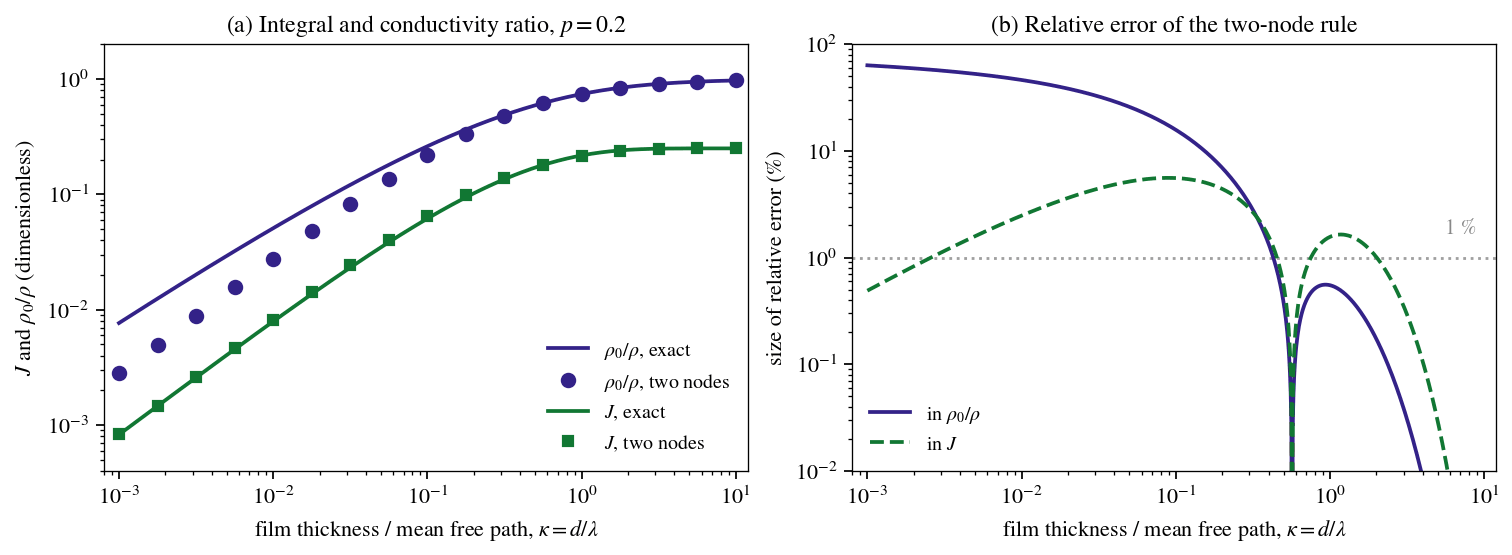

**Ifeoma:** Two nodes are enough for every film here. In (a), the green squares follow the green line all the way down.

**Tomasz:** I'd say they fail for thin films. The dark blue dots drop well below their line.

**Ifeoma:** But both come from the same sum. $J$ adds up the current lost at the surfaces over all electron directions, and the two-node rule samples just two of them. Then, for surfaces that reflect a fraction $p=0.2$ of the electrons like a mirror,
$$\frac{\rho_0}{\rho}=1-\frac{1.2\,J}{\kappa},$$
where $\rho_0$ is the bulk resistivity and $\rho$ the film's. How can a good $J$ give a bad ratio?

**Tomasz:** Look at the left edge of (b). The dashed curve says $J$ is off by only about 0.5%. But the exact ratio there is about 0.008, so the subtracted term is about 0.992. An error of 0.5% in that term is about 0.005, and it lands on a result of 0.008.

**Ifeoma:** More than half the answer! And the solid curve agrees. So the subtraction multiplies the relative error by $(1-s)/s$, with $s=\rho_0/\rho$. That factor should be 1 when $s=\tfrac12$.

**Tomasz:** Then test it. Find where the two curves in (b) cross, to the left of the sharp dip, and read the solid blue line in (a) at that same $\kappa$.

**Ifeoma:** One half. So in thicker films the subtraction shrinks the error instead. That's why, to the right of the dip, the dashed hump rises above the 1% line and the solid one doesn't.

**Tomasz:** The dip itself is only the error changing sign. What gives us a range is that the solid curve stays below 1% afterwards.

**Ifeoma:** So for the resistivity, use two nodes from $\kappa\approx0.45$ up to 10, the thickest film drawn. With a mean free path of 40 nm, that starts at about 18 nm.

**Tomasz:** Yes, for 1% agreement with this free-electron model. A real film may differ from the model by more.